## Etching of a metal under background oxygen: the one-site model

Consider a model tantalum surface in a Cl₂ plasma, reached by oxygen atoms from a quartz window. The smallest model of its inhibited etching is a single surface site with two states, bare (B) and oxidised (O).

### Premises

The surface has $N$ metal sites per unit area. Oxygen atoms arrive with flux $J_w$ and ions with flux $J_i$, both counted in particles per unit area and time.

1. An oxygen atom that hits a bare site sticks with probability $s$ and oxidises that one site. On an oxidised site it does not stick.
2. Ions clear each oxidised site at the same mean rate, whatever the state of the other sites. The yield $Y$ is the mean number of sites cleared per ion when all sites are oxidised. Clearing removes the oxygen and leaves the metal atom in place, so the site becomes bare.
3. A bare site loses metal atoms at a constant rate $k$, and each loss exposes another bare site. An oxidised site loses no metal.

The transition rates of one site are therefore

$$
a=\frac{sJ_w}{N}\quad(\mathrm{B}\to\mathrm{O}),\qquad
b=\frac{YJ_i}{N}\quad(\mathrm{O}\to\mathrm{B}).
$$

With $\Omega$ the volume per metal atom, the oxygen-free etch rate is $R_0=kN\Omega$. It refers to the same ion flux and chlorine supply as the inhibited rate.

### Solution

Let $p(t)$ be the probability that the site is bare. Gain and loss give

$$
\frac{dp}{dt}=-a\,p+b\,(1-p)=b-(a+b)\,p ,
$$

with the solution

$$
p(t)=\frac{b}{a+b}+\left[p(0)-\frac{b}{a+b}\right]e^{-(a+b)t}.
$$

For $a+b>0$ the initial state is forgotten with time constant $\tau=1/(a+b)$. Since metal leaves from the bare state alone, the mean etch rate is $R(t)=R_0\,p(t)$, and its steady value is

$$
R=R_0\,\frac{b}{a+b}=\frac{R_0}{1+r},\qquad r=\frac{a}{b}=\frac{sJ_w}{YJ_i}.
$$

The site density cancels from $r$, but it remains in $\tau=N/(sJ_w+YJ_i)$. The rate is halved at $r=1$, that is, at the oxygen flux $J_{1/2}=YJ_i/s$.

### Numbers

Take an ion flux of 10¹⁶ cm$^{-2}$ s$^{-1}$. The assumed model parameters are $N=$ 10¹⁵ cm$^{-2}$, $s=$ 0.5, $Y=$ 0.2 and $R_0=$ 2 nm/s. The half-rate flux is then $J_{1/2}=$ 4.00 × 10¹⁵ cm$^{-2}$ s$^{-1}$. Three oxygen fluxes give:

| $J_w$ (cm$^{-2}$ s$^{-1}$) | $r$ | bare fraction | $R$ (nm/s) | $\tau$ (s) |
|---|---|---|---|---|
| 1.00 × 10¹⁵ | 0.250 | 0.800 | 1.60 | 0.400 |
| 4.00 × 10¹⁵ | 1 | 0.500 | 1 | 0.250 |
| 1.20 × 10¹⁶ | 3 | 0.250 | 0.500 | 0.125 |

In the first row the site stays bare for a mean time $1/a=$ 2 s and oxidised for a mean time $1/b=$ 0.500 s. The bare share of one mean cycle, $(1/a)/(1/a+1/b)$, equals the tabulated bare fraction. These results belong to the model with its assumed parameters.

The steady etch rate falls smoothly from nearly $R_0$ at low oxygen flux to a small fraction of it at high flux, and passes $R_0/2$ at $J_{1/2}$. The curve shows $R$ against $J_w$ on a logarithmic flux axis, with the three table rows as points. The ion flux is held at 10¹⁶ cm$^{-2}$ s$^{-1}$, with $s=$ 0.5, $Y=$ 0.2 and $R_0=$ 2 nm/s.

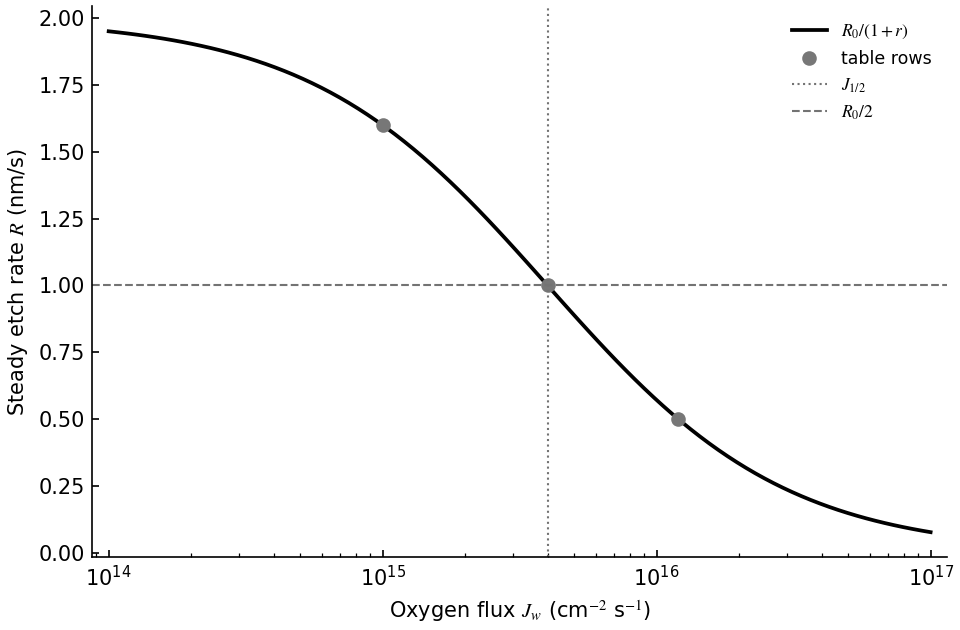

### Comparison with the general statement

For a surface of $M$ sites, let $n$ be the number of oxidised sites. Each site obeys the one-site equation on average, and expectation values add, so

$$
\frac{d\langle n\rangle}{dt}=a\,(M-\langle n\rangle)-b\,\langle n\rangle .
$$

In the steady state the mean oxidised fraction is $\theta=\langle n\rangle/M=a/(a+b)$. The general statement follows:

$$
R=R_0(1-\theta)=\frac{R_0}{1+sJ_w/(YJ_i)} .
$$

It is the one-site result for every $M$. The addition of expectation values does not require the sites to be independent.

Two sites show this directly. Let each clearing event free both sites of a pair at once, at rate $b$. The transitions are $0\to1$ at rate $2a$, $1\to2$ at rate $a$, and $1\to0$ and $2\to0$ at rate $b$ each. Balancing the flows into and out of each state gives

$$
P_0=\frac{b}{2a+b},\qquad
P_1=\frac{2ab}{(a+b)(2a+b)},\qquad
P_2=\frac{2a^2}{(a+b)(2a+b)} .
$$

The mean oxidised fraction is

$$
\frac{P_1+2P_2}{2}=\frac{a(b+2a)}{(a+b)(2a+b)}=\frac{a}{a+b},
$$

as for one site. The joint probabilities do differ. With the rates of the first table row, both sites are bare with probability 0.667 under paired clearing and $[b/(a+b)]^2=$ 0.640 under independent clearing. The mean bare fraction is 0.800 in both cases, and so the etch rate is the same.